# Appendix: The central force field of an XY₂ molecule and its collapse at linearity

## A.1 Premises and conventions

The derivation rests on four premises.

1. The molecule is free and does not rotate. It consists of three point masses, one of mass $m_X$ and two of mass $m_Y$, which obey Newton's equations on a single potential-energy surface.
2. The forces are central. The potential energy is a sum of smooth pair terms,
$$V=f(r_1)+f(r_2)+g(r_3),$$
where $r_1$ and $r_2$ are the two X–Y distances and $r_3$ is the Y–Y distance.
3. The equilibrium configuration is an isosceles triangle with $r_1=r_2=r$ and apex angle $2\alpha$ at X, where $0<\alpha<\pi/2$. Hence $r_3=2r\sin\alpha$ at equilibrium.
4. The curvatures $a_{11}=f''(r)$ and $a_{33}=g''(2r\sin\alpha)$ are positive. The vibrations are small, and their frequencies are defined by the expansion of $V$ to second order in the displacements.

A normal mode varies in time as $\cos\omega t$. Its eigenvalue $\lambda$, its wavenumber $\tilde\nu$ and the mass ratio $p$ are defined by

$$\lambda=\omega^2=(2\pi c\tilde\nu)^2,\qquad p=\frac{2m_Y}{m_X},$$

with $c$ the speed of light. The two modes that are symmetric under the reflection exchanging the Y atoms are numbered 1 and 2, with $\lambda_1>\lambda_2$. The antisymmetric mode is numbered 3. Energies are measured from the equilibrium value.

## A.2 The harmonic potential

Place the molecule in the $xz$ plane, with X at $(0,0,r\cos\alpha)$, Y₁ at $(-r\sin\alpha,0,0)$ and Y₂ at $(r\sin\alpha,0,0)$. The unit vectors from X to Y₁, from X to Y₂ and from Y₁ to Y₂ are

$$\mathbf e_1=(-\sin\alpha,0,-\cos\alpha),\qquad \mathbf e_2=(\sin\alpha,0,-\cos\alpha),\qquad \mathbf e_3=(1,0,0).$$

Their scalar products are

$$\mathbf e_1\cdot\mathbf e_2=\cos2\alpha,\qquad \mathbf e_1\cdot\mathbf e_3=-\sin\alpha,\qquad \mathbf e_2\cdot\mathbf e_3=\sin\alpha. \tag{A1}$$

Let $\mathbf u_i=(x_i,y_i,z_i)$ be the displacement of X for $i=0$ and of Y₁ and Y₂ for $i=1,2$. To first order, a distance changes by the projection of the relative displacement on the line joining the two atoms. The three changes are therefore

$$Q_1=\mathbf e_1\cdot(\mathbf u_1-\mathbf u_0),\qquad Q_2=\mathbf e_2\cdot(\mathbf u_2-\mathbf u_0),\qquad Q_3=\mathbf e_3\cdot(\mathbf u_2-\mathbf u_1). \tag{A2}$$

The three sides of a triangle that is not collinear can be varied independently. Equilibrium thus requires $V$ to be stationary in each side separately:

$$f'(r)=0,\qquad g'(2r\sin\alpha)=0. \tag{A3}$$

The Taylor series of $V$ in the distances then has no linear terms, so the second-order changes of the distances do not enter the harmonic potential. What remains is

$$V=\tfrac12a_{11}\left(Q_1^2+Q_2^2\right)+\tfrac12a_{33}Q_3^2. \tag{A4}$$

Of the nine Cartesian degrees of freedom, three translations and three rotations leave all the $Q_i$ zero. The remaining three are the vibrations.

## A.3 Equations of motion

The force on atom $i$ is $-\partial V/\partial\mathbf u_i$. From (A2) and (A4),

$$\begin{aligned}
m_X\ddot{\mathbf u}_0&=a_{11}(Q_1\mathbf e_1+Q_2\mathbf e_2),\\
m_Y\ddot{\mathbf u}_1&=-a_{11}Q_1\mathbf e_1+a_{33}Q_3\mathbf e_3,\\
m_Y\ddot{\mathbf u}_2&=-a_{11}Q_2\mathbf e_2-a_{33}Q_3\mathbf e_3.
\end{aligned} \tag{A5}$$

Differentiate (A2) twice in time, insert these accelerations, and use (A1) together with $1/m_X=p/(2m_Y)$. This gives a closed system for the changes of distance:

$$\begin{aligned}
m_Y\ddot Q_1&=-a_{11}\left[\left(1+\tfrac p2\right)Q_1+\tfrac p2\cos2\alpha\;Q_2\right]-a_{33}\sin\alpha\;Q_3,\\
m_Y\ddot Q_2&=-a_{11}\left[\tfrac p2\cos2\alpha\;Q_1+\left(1+\tfrac p2\right)Q_2\right]-a_{33}\sin\alpha\;Q_3,\\
m_Y\ddot Q_3&=-a_{11}\sin\alpha\,(Q_1+Q_2)-2a_{33}Q_3.
\end{aligned} \tag{A6}$$

No vibration is lost in this step. By (A5), a motion with all $Q_i=0$ has no acceleration, so every mode of nonzero frequency appears in (A6).

The system is unchanged when $Q_1$ and $Q_2$ are exchanged, and it separates in the combinations $Q_\pm=(Q_1\pm Q_2)/2$. Take half the difference and half the sum of the first two equations, with $1-\cos2\alpha=2\sin^2\alpha$ and $1+\cos2\alpha=2\cos^2\alpha$. The result is

$$m_Y\ddot Q_-=-a_{11}\left(1+p\sin^2\alpha\right)Q_- \tag{A7}$$

and

$$m_Y\begin{pmatrix}\ddot Q_+\\ \ddot Q_3\end{pmatrix}
=-\begin{pmatrix}A&a_{33}\sin\alpha\\ 2a_{11}\sin\alpha&2a_{33}\end{pmatrix}
\begin{pmatrix}Q_+\\ Q_3\end{pmatrix},
\qquad A=a_{11}\left(1+p\cos^2\alpha\right). \tag{A8}$$

## A.4 The three eigenvalues

Equation (A7) describes a single oscillator, with

$$\boxed{\lambda_3=\frac{a_{11}}{m_Y}\left(1+p\sin^2\alpha\right)} \tag{A9}$$

The constant $a_{33}$ is absent because $Q_3=0$ in this mode.

For the symmetric modes, $m_Y\lambda_1$ and $m_Y\lambda_2$ are the eigenvalues of the matrix in (A8). Their sum is its trace, $A+2a_{33}$. Their product is its determinant,

$$2a_{11}a_{33}\left(1+p\cos^2\alpha-\sin^2\alpha\right)=2a_{11}a_{33}(1+p)\cos^2\alpha.$$

Therefore

$$\boxed{\lambda_1+\lambda_2=\frac{2a_{33}}{m_Y}+\frac{a_{11}}{m_Y}\left(1+p\cos^2\alpha\right)} \tag{A10}$$

$$\boxed{\lambda_1\lambda_2=\frac{2a_{11}a_{33}}{m_Y^2}\,(1+p)\cos^2\alpha} \tag{A11}$$

Solving the quadratic equation with this sum and product gives

$$m_Y\lambda_{1,2}=\tfrac12\left[A+2a_{33}\pm\sqrt{(A-2a_{33})^2+8a_{11}a_{33}\sin^2\alpha}\,\right], \tag{A12}$$

where the upper sign belongs to $\lambda_1$. The radicand is positive, so the roots are real and distinct. Their sum and product are positive, so both roots are positive. Under premises 1–4 the bent molecule thus has three nonzero frequencies.

## A.5 The approach to linearity

Consider a family of molecules with fixed masses and fixed $a_{11}$ and $a_{33}$, whose equilibrium half-angle $\alpha=\pi/2-\delta$ approaches $\pi/2$. Then $\cos\alpha=\sin\delta$. Write

$$D=a_{11}+2a_{33}.$$

The radicand in (A12) is a polynomial in $\sin^2\delta$, and at $\delta=0$ it equals $(a_{11}-2a_{33})^2+8a_{11}a_{33}=D^2$. Equations (A12) and (A9) give

$$\lambda_1=\frac{D}{m_Y}+O(\delta^2),\qquad \lambda_3=\frac{a_{11}(1+p)}{m_Y}+O(\delta^2). \tag{A13}$$

Both limits are nonzero. The product (A11), however, vanishes as $\delta^2$. Dividing it by $\lambda_1$ gives

$$\lambda_2=\frac{2a_{11}a_{33}(1+p)}{m_YD}\,\delta^2\left[1+O(\delta^2)\right].$$

With $\delta$ in radians, the wavenumber is

$$\boxed{\tilde\nu_2=C\,\delta\left[1+O(\delta^2)\right],\qquad C=\frac1{2\pi c}\sqrt{\frac{2a_{11}a_{33}(1+p)}{m_YD}}} \tag{A14}$$

The lower symmetric frequency vanishes in proportion to the departure from linearity.

**Independence of the Y–Y constant.** The square root in (A12) is at least $|A-2a_{33}|$, so $m_Y\lambda_1\ge2a_{33}$. Equation (A11) then implies

$$\lambda_2\le\frac{a_{11}}{m_Y}(1+p)\cos^2\alpha. \tag{A15}$$

This bound does not contain $a_{33}$. As long as $a_{11}$ stays bounded, the collapse occurs even if $a_{33}$ is allowed to grow along the family.

**Form of the soft mode.** Let

$$w=z_0-\tfrac12(z_1+z_2)$$

be the change in the height of X above the midpoint of the Y atoms. From (A2),

$$Q_+=\tfrac12Q_3\sin\alpha+w\cos\alpha.$$

Inserting this in the second row of (A8), for a mode of eigenvalue $\lambda$, gives

$$\left(a_{11}\sin^2\alpha+2a_{33}-m_Y\lambda\right)Q_3=-2a_{11}\sin\alpha\cos\alpha\;w. \tag{A16}$$

For $\lambda=\lambda_2$ the bracket tends to $D$. To leading order in $\delta$,

$$\frac{Q_3}{w}=-\frac{2a_{11}}{D}\,\delta,\qquad \frac{Q_+}{w}=\frac{2a_{33}}{D}\,\delta.$$

Both ratios tend to zero. In the limit, X moves perpendicular to the Y–Y line while no distance changes to first order. The mode that collapses is therefore the bending vibration.

## A.6 The linear configuration

Now replace premise 3 by $\alpha=\pi/2$. Along the axis $r_3=r_1+r_2$, so the distances are no longer independent. The two conditions (A3) are replaced by the single condition

$$f'(r)+g'(2r)=0.$$

This allows a tension $\tau=f'(r)$ in each X–Y bond, balanced by a Y–Y term with $g'(2r)=-\tau$.

A relative transverse displacement $\Delta z$ lengthens a distance $\rho$ by $(\Delta z)^2/(2\rho)$ to second order. At this order it does not couple to displacements along $x$ or $y$. The harmonic energy of the displacements along $z$ is therefore

$$V_\perp=\frac{\tau}{2r}\left[(z_1-z_0)^2+(z_2-z_0)^2\right]-\frac{\tau}{4r}(z_2-z_1)^2=\frac{\tau}{r}\,w^2.$$

The equations of motion are $m_X\ddot z_0=-2\tau w/r$ and $m_Y\ddot z_1=m_Y\ddot z_2=\tau w/r$. Combining them into an equation for $w$ gives $\ddot w=-\lambda_{\rm b}w$, with

$$\lambda_{\rm b}=\frac{(1+p)\,\tau}{m_Yr}. \tag{A17}$$

By axial symmetry, bending along $y$ has the same eigenvalue. Neither $a_{11}$ nor $a_{33}$ appears in (A17): a linear molecule with central forces has a positive harmonic bending eigenvalue if and only if $\tau>0$. Every bent equilibrium has $f'(r)=0$ by (A3). The limit of the bent family therefore has $\tau=0$ and $\lambda_{\rm b}=0$, in agreement with (A14).

For $\tau=0$ the restoring energy is found by carrying the expansion to fourth order in $w$. Let the Y–Y distance be $2r+s$, with $s$ of order $w^2$. Each X–Y distance is

$$\sqrt{(r+s/2)^2+w^2}=r+\frac s2+\frac{w^2}{2r}+O(w^4),$$

so that

$$V=a_{11}\left(\frac s2+\frac{w^2}{2r}\right)^2+\tfrac12a_{33}s^2+O(w^6).$$

Setting $\partial V/\partial s=0$ gives $s=-a_{11}w^2/(rD)$ and

$$V=\frac{a_{11}a_{33}}{2r^2D}\,w^4+O(w^6). \tag{A18}$$

The unstressed linear configuration is still a minimum of the energy, but its bending potential is quartic and has zero curvature at the origin.

## A.7 Numerical illustration: a model of SiCl₂ vapour

Model a free SiCl₂ molecule in the gas of a silicon etch process by the central field, with $m_X$ = 27.98 amu and $m_Y$ = 34.97 amu, so that $p$ = 2.50. The assumed parameters are $a_{11}$ = 250 N/m, $a_{33}$ = 50 N/m and an apex angle of 100°. All results below belong to this model and are not measured properties of the molecule.

The first row of the table is the model at its assumed angle. In the other rows the equilibrium angle is opened at fixed masses and force constants. The wavenumbers follow from (A9) and (A12), and the ratio $Q_3/w$ of mode 2 follows from (A16). The column $C\delta$ is the leading term of (A14), with $C$ = 348.3 cm⁻¹. The last row gives the limits (A13) and (A14).

| $2\alpha$ (degrees) | $\tilde\nu_1$ (cm⁻¹) | $\tilde\nu_3$ (cm⁻¹) | $\tilde\nu_2$ (cm⁻¹) | $C\delta$ (cm⁻¹) | $Q_3/w$ |
|---|---|---|---|---|---|
| 100 | 512.6 | 547.1 | 180.0 | 243.2 | −1.37 |
| 140 | 439.1 | 623.8 | 111.8 | 121.6 | −0.545 |
| 160 | 418.9 | 644.6 | 59.5 | 60.8 | −0.255 |
| 170 | 413.8 | 649.9 | 30.2 | 30.4 | −0.125 |
| 178 | 412.2 | 651.6 | 6.1 | 6.1 | −0.0249 |
| 180 | 412.2 | 651.6 | 0 | 0 | 0 |

The leading term $C\delta$ exceeds $\tilde\nu_2$ by 35 % at 100° and by 0.54 % at 170°. Between the assumed angle and linearity, $\tilde\nu_1$ falls by 20 % and $\tilde\nu_3$ rises by 19 %, while the bending wavenumber falls from 180.0 cm⁻¹ to zero.

The plot below follows the three wavenumbers (A9) and (A12) from the assumed angle to linearity, at fixed masses and with $a_{11}$ = 250 N/m and $a_{33}$ = 50 N/m. While $\tilde\nu_1$ and $\tilde\nu_3$ level off at the nonzero limits given by (A13), the bending wavenumber $\tilde\nu_2$ approaches the straight line $C\delta$ of (A14) from below and vanishes with it at $2\alpha$ = 180°.

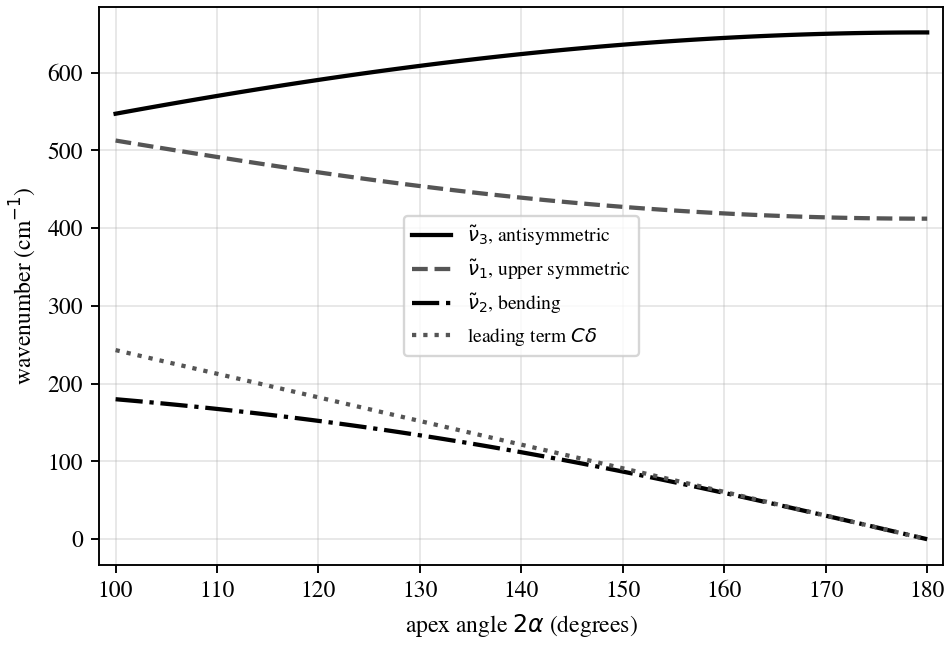

